# Comments on the Bjerrum and Fuoss association constants

**The result under comment.** A cation of charge number $z_+$ and an anion of charge number $z_-$ attract each other in a solvent. With the length

$$q=\frac{|z_+z_-|e^2}{8\pi\varepsilon k_BT},\qquad \varepsilon=\varepsilon_0\varepsilon_r,$$

Bjerrum's and Fuoss's association constants are

$$K_B=4\pi N_A\int_a^q r^2e^{2q/r}\,dr,\qquad K_F=\frac{4\pi N_Aa^3}{3}\,e^{2q/a}.$$

**Conventions.** Units are SI, so both constants come in m³/mol. The letter $r$ is the distance between the ion centres, $a$ is its value at contact, $e$ in $e^2/\varepsilon$ is the elementary charge, and $e^x$ is the exponential function.

**Premises.**

1. The solvent is a continuum of permittivity $\varepsilon$ at temperature $T$, and the ions move classically.
2. For $r\ge a$ the pair energy is $u(r)=-|z_+z_-|e^2/(4\pi\varepsilon r)$. Distances $r<a$ are forbidden. The contact model replaces this premise by another, stated in comment 5.
3. The solution is so dilute that free ions and pairs behave as ideal solutes. One cation binds at most one anion.

The definition of $q$ turns premise 2 into $-u/k_BT=2q/r$.

## 1. "The association constant is an integral": why?

Put $N_+$ cations and $N_-$ anions in a volume $V$, and let $p$ pairs exist. Choosing the partners gives $\binom{N_+}{p}\binom{N_-}{p}\,p!$ possibilities. Each free ion contributes a factor $V$. Each pair contributes $V$ for the position of its cation and

$$w=\int_{\text{pair region}}e^{-u/k_BT}\,d^3r$$

for the position of the anion relative to it. The momentum integrals are the same for every $p$ and cancel. After division by $N_+!\,N_-!$ for identical particles, the weight of $p$ pairs is

$$W_p=\frac{V^{N_++N_--p}\,w^p}{(N_+-p)!\,(N_--p)!\,p!}.$$

Successive weights have the ratio

$$\frac{W_{p+1}}{W_p}=\frac{w\,(N_+-p)(N_--p)}{V\,(p+1)}.$$

This ratio falls as $p$ grows, so the largest weight lies where it passes through 1. For large numbers at fixed densities, $p+1$ may be replaced by $p$. The densities of pairs, free cations and free anions then obey $\nu_p=w\,\nu_+\nu_-$. Setting $\nu=N_Ac$ for each species gives

$$K_A=\frac{c_p}{c_+c_-}=N_Aw.$$

The two models differ in the pair region and in the energy assigned to it.

For lanthanum chloride the first step is $\mathrm{La^{3+}+Cl^-\rightleftharpoons LaCl^{2+}}$, with $|z_+z_-|=3$. The three chlorides per formula unit enter through $c_-$. They put no factor 3 into $K_A$, because the derivation holds for any $N_+$ and $N_-$.

## 2. "The distribution has a minimum at $q$": and why stop there?

In spherical shells the integrand of $w$ is $4\pi f(r)$ with $f=r^2e^{2q/r}$. Differentiation gives

$$f'(r)=\left(2r-r^2\,\frac{2q}{r^2}\right)e^{2q/r}=2(r-q)\,e^{2q/r}.$$

The derivative is negative for $r<q$ and positive for $r>q$, so $r=q$ is the minimum. There $u(q)=-2k_BT$.

Some upper limit $R$ is needed. Since $f>r^2$, the integral from $a$ to $R$ exceeds $(R^3-a^3)/3$ and diverges as $R\to\infty$.

The choice $R=q$ is a definition of "pair", and the minimum gives it a particular merit. The constant changes with the limit at the rate

$$\frac{\partial K}{\partial R}=4\pi N_AR^2e^{2q/R},$$

which is smallest at $R=q$. The definition requires $a<q$.

## 3. "The integral is tabulated": its closed form

Substitute $t=2q/r$, so that $r=2q/t$ and $dr=-2q\,dt/t^2$. The limit $r=q$ becomes $t=2$, and $r=a$ becomes $t=b$ with

$$b=\frac{2q}{a}.$$

The minus sign reverses the limits:

$$K_B=4\pi N_A(2q)^3Q(b),\qquad Q(b)=\int_2^b\frac{e^t}{t^4}\,dt.$$

For $n\ge2$, integration by parts gives

$$\int\frac{e^t}{t^n}\,dt=-\frac{e^t}{(n-1)t^{n-1}}+\frac1{n-1}\int\frac{e^t}{t^{n-1}}\,dt.$$

Use this for $n=4,3,2$. The last remaining integral is the exponential integral $\mathrm{Ei}(t)$, whose derivative is $e^t/t$. Hence

$$\int\frac{e^t}{t^4}\,dt=\frac16\left[\mathrm{Ei}(t)-e^t\left(\frac1t+\frac1{t^2}+\frac2{t^3}\right)\right].$$

At $t=2$ the inner bracket is $\frac12+\frac14+\frac14=1$, so

$$Q(b)=\frac16\left[\mathrm{Ei}(b)-e^b\left(\frac1b+\frac1{b^2}+\frac2{b^3}\right)-\mathrm{Ei}(2)+e^2\right].$$

## 4. "For strong attraction": the leading term of $Q$

As $b\to\infty$, both $Q(b)$ and $e^b/b^4$ diverge. Their derivatives are $e^b/b^4$ and $(1-4/b)\,e^b/b^4$, whose ratio tends to 1. By L'Hôpital's rule,

$$\frac{Q(b)}{e^b/b^4}\to1.$$

## 5. "The contact model": where does $a^3/3$ come from?

The contact model replaces premise 2. An anion counts as paired when its centre lies in the sphere of radius $a$ about the cation's centre, and throughout this sphere its energy has the contact value $u(a)=-2qk_BT/a$. The exponential is then constant and leaves the integral:

$$w=e^{2q/a}\int_0^a4\pi r^2\,dr=\frac{4\pi a^3}{3}\,e^{2q/a}.$$

Multiplication by $N_A$ gives $K_F$. The factor $a^3/3$ thus comes from the assumed pair volume.

The two constants have the ratio

$$\frac{K_B}{K_F}=3b^3e^{-b}Q(b).$$

It vanishes at $b=2$, where $a=q$ and Bjerrum's pair region has shrunk to nothing. By comment 4 it approaches $3/b$ for large $b$.

## 6. "$\ln K_A$ is linear in $1/\varepsilon$": for which constant?

Hold $a$ and $T$ fixed. The logarithm below is taken of the numerical value of $K_F$ in a fixed unit:

$$\ln K_F=\ln\frac{4\pi N_Aa^3}{3}+\frac{|z_+z_-|e^2}{4\pi\varepsilon_0k_BTa}\,\frac1{\varepsilon_r}.$$

This is a straight line in $1/\varepsilon_r$ of slope $b\,\varepsilon_r$, a product in which $\varepsilon_r$ cancels.

For Bjerrum's constant write $K_B=4\pi N_Aa^3\,b^3Q(b)$. Since $b$ is proportional to $1/\varepsilon_r$, linearity would require a constant derivative with respect to $b$. Instead, with $Q'(b)=e^b/b^4$,

$$\frac{d\ln K_B}{db}=\frac3b+\frac{e^b}{b^4Q(b)}.$$

This grows without bound as $b\to2$ from above, because $Q\to0$. It tends to 1 as $b\to\infty$, by comment 4. So $\ln K_B$ is not linear in $1/\varepsilon_r$, but its slope approaches that of $\ln K_F$ for large $b$.

## 7. Numbers for the first step of lanthanum chloride in water

Take $T=$ 298.15 K and $|z_+z_-|=$ 3. The model solution has an assumed relative permittivity of 78 for water and an assumed contact distance $a=$ 0.4 nm. A second assumed permittivity, 60, at the same $T$ and $a$, shows the dependence on $\varepsilon_r$. Multiplying by $c^\circ=$ 1000 mol/m³ makes the constants dimensionless; the resulting numbers equal $K_A$ in dm³/mol.

| $\varepsilon_r$ | $q$ / nm | $b$ | $K_Bc^\circ$ | $K_Fc^\circ$ |
|---|---|---|---|---|
| 78 | 1.08 | 5.39 | 65.8 | 35.4 |
| 60 | 1.40 | 7.01 | 236 | 178 |

In both rows $a<q$, as Bjerrum's definition requires, and $K_B$ is larger than $K_F$.

The reciprocal permittivity $1/\varepsilon_r$ is varied in the figure, which shows both constants on a logarithmic scale for fixed $T=$ 298.15 K, $|z_+z_-|=$ 3 and $a=$ 0.4 nm; vertical lines mark the two permittivities of the table. Fuoss's constant gives a straight line, while Bjerrum's gives a curve that is steepest at the left end. The curve crosses the line twice, and $K_B$ is the larger constant only between the crossings.

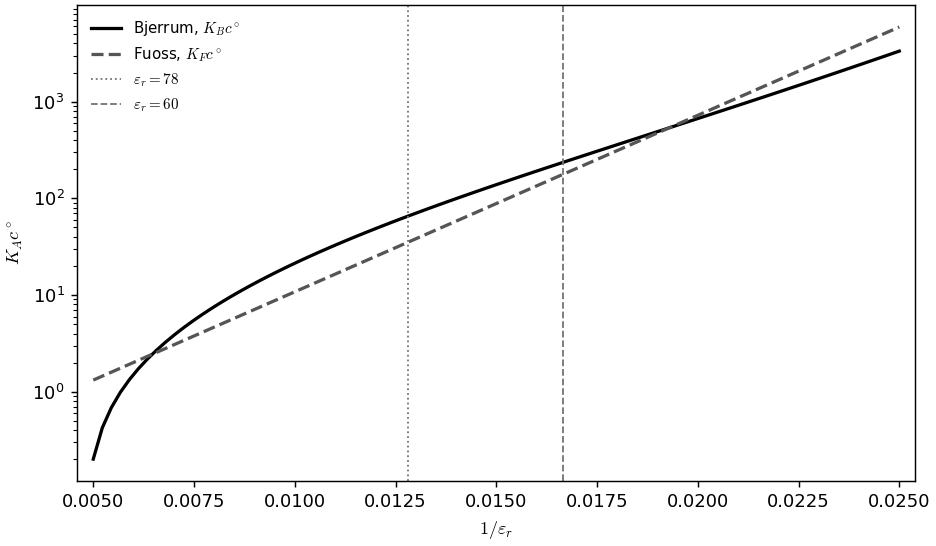

The line for $\ln K_F$ has the slope 420. Between the two permittivities $\ln K_F$ rises by 1.62, whereas $\ln K_B$ rises by 1.28. For the same model ions, the two definitions of a pair therefore give different constants and different responses to the permittivity.